\section*{Floating-body amplification of tunnelling leakage: response to changes}

\subsection*{Model and conventions}

Model n-channel transistor: p-type silicon-germanium body without a contact, n-type heterojunction source, reverse-biased n-type drain. All currents are positive magnitudes.

\begin{itemize}
\item $I_b$: hole current that band-to-band tunnelling near the drain delivers to the body. The partner electrons leave through the drain and carry the same current $I_b$. Neither is multiplied.
\item $I_p$: hole current from body to source.
\item $I_n=\beta I_p$: electron current injected from source to body.
\item $M=1+m$: electron current leaving the high-field region at the drain, divided by the injected current $I_n$ entering it. The $m I_n$ of new electrons leaves by the drain; the $m I_n$ of new holes returns to the body.
\end{itemize}

Premises: steady state; no recombination inside the semiconductor; $\beta$ and $M$ independent of current. Gate-controlled surface-channel current and thermal generation are left out of $I_D$.

\subsection*{The result}

Holes entering the body equal holes leaving it:
\begin{equation}
I_p = I_b + m I_n = I_b + \beta m I_p .
\label{eq:balance}
\end{equation}
Define the loop gain $g=\beta m$. For $g<1$,
\begin{equation}
I_p=\frac{I_b}{1-g}=I_b\,(1+g+g^2+\dots).
\label{eq:hole}
\end{equation}
Each term of the series is one more round: holes escape, electrons enter, new holes return.

The drain collects the tunnelling electrons and the multiplied injected electrons:
\begin{equation}
I_D=I_b+(1+m)\beta I_p
=\frac{1-\beta m+\beta+\beta m}{1-\beta m}\,I_b .
\end{equation}
Hence
\begin{equation}
I_D=A I_b,\qquad A=\frac{1+\beta}{1-\beta(M-1)} .
\label{eq:main}
\end{equation}
Check at the other terminal: the source carries $I_p+I_n=(1+\beta)I_p$, which equals $I_D$.

\subsection*{What the heterojunction does to $\beta$}

Further premises: nondegenerate carriers, low injection, uniform quasi-neutral layers, and flat quasi-Fermi levels across the source depletion region. Let $u=qV/(k_BT)$, with $V$ the forward bias of the source junction and $e^u\gg1$, so that terms without $e^u$ are dropped.

Body: acceptor density $N_A$, neutral length $L$, electron diffusivity $D_n$, intrinsic density $n_B$. Source: donor density $N_D$, neutral width $W$, hole diffusivity $D_p$, intrinsic density $n_S$. The minority densities at the two edges of the depletion region are $n_B^2e^u/N_A$ and $n_S^2e^u/N_D$. Each falls linearly to zero, at the drain edge and at the source contact respectively. For equal areas the ratio of the diffusion currents is
\begin{equation}
\beta=\frac{D_nN_DW}{D_pN_AL}\,\frac{n_B^2}{n_S^2}.
\label{eq:diff}
\end{equation}
With $n_i^2=N_cN_v e^{-E_g/k_BT}$ on each side and the gap step $\Delta=E_{g,\mathrm{body}}-E_{g,\mathrm{source}}$,
\begin{equation}
\beta=G\,e^{-\Delta/k_BT},\qquad
G=\frac{D_nN_DW}{D_pN_AL}\,
\frac{(N_cN_v)_{\mathrm{body}}}{(N_cN_v)_{\mathrm{source}}}.
\label{eq:beta}
\end{equation}
A positive $\Delta$ means a source of smaller gap. It holds more minority holes at the same $u$, so holes escape more easily and $\beta$ is smaller.

\subsection*{Base case}

Temperature 300 K. Assumed model parameters: $I_b=$ 10 pA, $G=$ 80, $\Delta=$ 50 meV, $m=$ 0.02. Then $\beta=$ 11.6, $g=$ 0.231, $A=$ 16.3 and $I_D=$ 163 pA. These values, and those below, belong to the model.

\subsection*{Question}

Starting each time from the base case, make one change and hold the other parameters among $I_b$, $m$, $G$, $\Delta$, $T$ fixed. Does the drain leakage rise or fall, and by what factor?

\begin{enumerate}
\item[(a)] The tunnelling current $I_b$ doubles.
\item[(b)] The excess multiplication $m=M-1$ doubles.
\item[(c)] The neutral source width $W$ doubles, which doubles $G$.
\item[(d)] The gap step $\Delta$ grows by 10 meV.
\item[(e)] The temperature rises to 360 K.
\item[(f)] The gap step is removed, $\Delta=0$.
\end{enumerate}

\subsection*{Answer by reasoning}

\textbf{Tool: how strongly $\beta$ acts.} It enters \eqref{eq:main} twice. More electrons accompany each escaping hole, and more holes return. Differentiation at fixed $m$ gives
\begin{equation}
S\equiv\frac{\partial\ln A}{\partial\ln\beta}
=\frac{\beta(1+m)}{(1+\beta)(1-\beta m)} .
\label{eq:S}
\end{equation}
For $g<1$, $S>0$: the leakage follows $\beta$ in sign. Comparing numerator and denominator,
\begin{equation}
S>1\quad\Longleftrightarrow\quad \beta m(2+\beta)>1 .
\label{eq:cond}
\end{equation}
The left side of the last inequality grows with $\beta$. At the smallest $\beta$ used here, that of change (d), it is 1.55. So $S>1$ throughout changes (c), (d) and (e): the leakage changes by a larger factor than $\beta$ does, upwards or downwards.

If $\beta$ becomes $s\beta$, the leakage factor is
\begin{equation}
f(s)=\frac{1+s\beta}{1+\beta}\;\frac{1-g}{1-sg},\qquad sg<1 .
\label{eq:f}
\end{equation}
The first fraction is the injection effect, the second the feedback effect.

\textbf{(a) Up, factor 2.} The balance is linear in the currents, and neither $\beta$ nor $M$ changes. The amplification $A$ stays put. Since $I_p\propto e^u$, the body potential must rise by $(k_BT/q)\ln2$ to let twice the hole current out.

\textbf{(b) Up, by less than a factor 2.} The number of electrons per escaping hole is fixed; the feedback alone grows. The factor is
\begin{equation}
\frac{1-g}{1-2g}=1+\frac{g}{1-2g},
\label{eq:m}
\end{equation}
which lies between 1 and 2 when $0<g<1/3$. The base case meets this condition.

\textbf{(c) Up, by a factor between 2 and 4.} A wider source has a flatter hole profile. Half the hole current escapes at the same $u$, so $\beta$ doubles. The loop gain doubles as in (b), and the injection fraction $(1+2\beta)/(1+\beta)$, which lies between 1 and 2, multiplies that factor. This gives the upper bound 4. The lower bound 2 follows from $S>1$. Doubling $\beta$ therefore does more than doubling $m$, although both produce the same loop gain.

\textbf{(d) Down, by more than $\beta$ falls.} The larger step makes hole escape easier. With $\delta$ the increase of $\Delta$, $\beta$ is multiplied by $r=e^{-\delta/k_BT}=$ 0.679. From $S>1$, $f(r)<r$. In \eqref{eq:f} the injection fraction exceeds $r$ and the feedback fraction exceeds $1-g$. Thus
\begin{equation}
r(1-g)<f(r)<r .
\end{equation}
The leakage factor lies between 0.522 and 0.679.

\textbf{(e) Up, by more than $\beta$ rises.} For $\Delta>0$ the exponent $\Delta/k_BT$ shrinks on heating: the gap step loses part of its effect. With $T'$ the new temperature,
\begin{equation}
s=\exp\!\left[\frac{\Delta}{k_B}\left(\frac1T-\frac1{T'}\right)\right]
\end{equation}
equals 1.38. The injection fraction is smaller than $s$ for $s>1$, so
\begin{equation}
s<f(s)<s\,\frac{1-g}{1-sg}.
\end{equation}
The leakage factor lies between 1.38 and 1.56. The change of $\beta$ has the sign of $\Delta$: for a source of larger gap, $\Delta<0$, heating at fixed $G$ lowers $\beta$.

\textbf{(f) Up without a steady value.} Now $\beta=G$ and the loop gain is $Gm=$ 1.60, larger than 1. Each escaping hole brings back more than one hole. Let $Q$ be the hole charge stored in the body and let the electron currents follow $u$ without delay. Then
\begin{equation}
\frac{dQ}{dt}=I_b-(1-Gm)I_p\ge I_b ,
\end{equation}
because $I_p\ge0$ and $Gm>1$. The charge cannot settle while $\beta$ and $M$ keep these values. Inserting $g>1$ in \eqref{eq:main} would give a negative number; it is no leakage current, since \eqref{eq:hole} would then demand $I_p<0$.

\subsection*{Answer by calculation}

Insert the changed parameter in \eqref{eq:beta}, then $\beta$ and $m$ in \eqref{eq:main}. The last column is the leakage divided by its base value.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $\beta$ & $g$ & $I_D$ (pA) & factor \\
\hline
base & 11.6 & 0.231 & 163 & 1 \\
(a) $I_b$ doubled & 11.6 & 0.231 & 327 & 2 \\
(b) $m$ doubled & 11.6 & 0.463 & 234 & 1.43 \\
(c) $W$ doubled & 23.1 & 0.463 & 449 & 2.75 \\
(d) larger $\Delta$ & 7.85 & 0.157 & 105 & 0.643 \\
(e) higher $T$ & 16.0 & 0.319 & 249 & 1.52 \\
(f) $\Delta=0$ & 80 & 1.60 & no steady state & -- \\
\hline
\end{tabular}
\end{center}

Every finite factor falls inside the interval found by reasoning. In (a) the body potential rises by 17.9 mV.

\textbf{Splitting the response.} In (c) the injection fraction is 1.92 and the feedback fraction is 1.43; their product is the tabulated factor. In (d) the two fractions are 0.705 and 0.912. Both are below 1, so the larger gap step acts twice in the same direction.

\textbf{Smallest gap step.} Change (f) fails because the loop gain crosses 1 on the way to $\Delta=0$. Setting $Gm\,e^{-\Delta/k_BT}=1$ gives the boundary
\begin{equation}
\Delta_c=k_BT\ln(Gm).
\label{eq:crit}
\end{equation}
At 300 K it is 12.2 meV. A steady leakage requires $\Delta>\Delta_c$, and $I_D$ grows without bound as $\Delta$ approaches $\Delta_c$ from above. The base step exceeds the boundary by 37.8 meV.

The growth of $I_D$ as $\Delta$ falls towards $\Delta_c$ is plotted for $T=$ 300 K, $I_b=$ 10 pA and $G=$ 80, once with feedback at $m=$ 0.02 and once with injection alone, $m=0$. At large steps the two curves nearly coincide; towards small steps the feedback lifts the leakage further and further above the injection curve. The boundary $\Delta_c$ itself, at 12.2 meV, lies to the left of the plotted range.

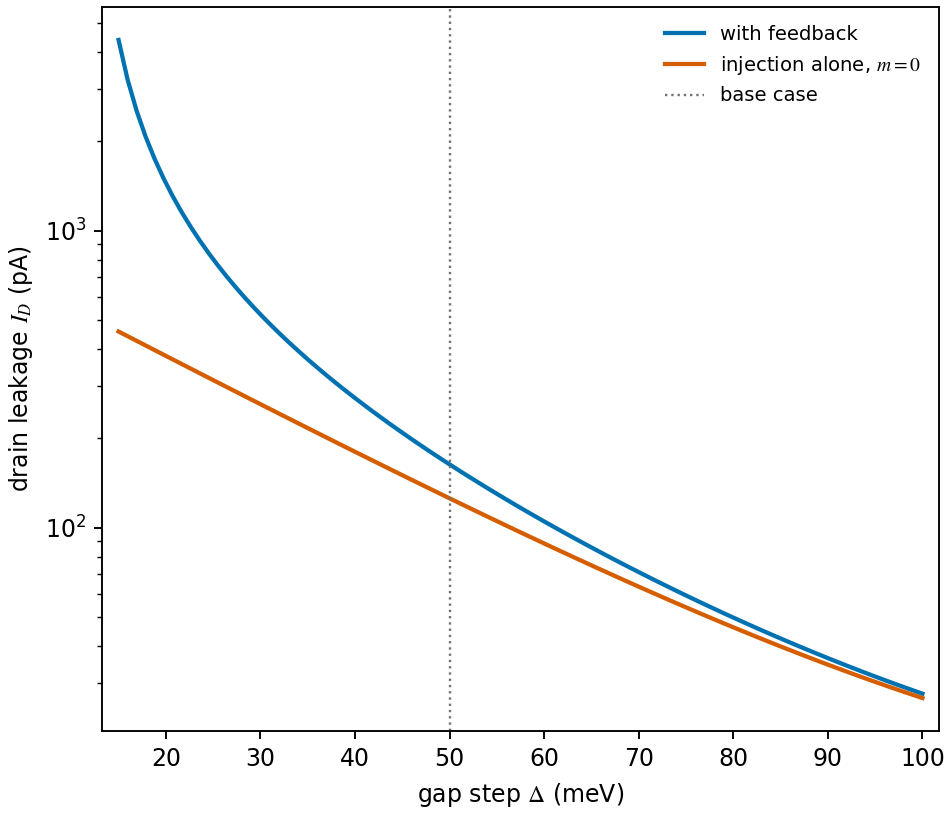

\subsection*{Summary of signs}

For $0<g<1$, with the other parameters fixed:
\begin{itemize}
\item $I_D$ is proportional to $I_b$;
\item $I_D$ rises with $m$ through feedback alone;
\item $I_D$ rises with $W$ through injection and feedback;
\item $I_D$ falls as $\Delta$ increases;
\item $I_D$ rises with $T$ for $\Delta>0$ and falls with $T$ for $\Delta<0$.
\end{itemize}
The temperature statement uses fixed $I_b$, $m$, $G$ and $\Delta$.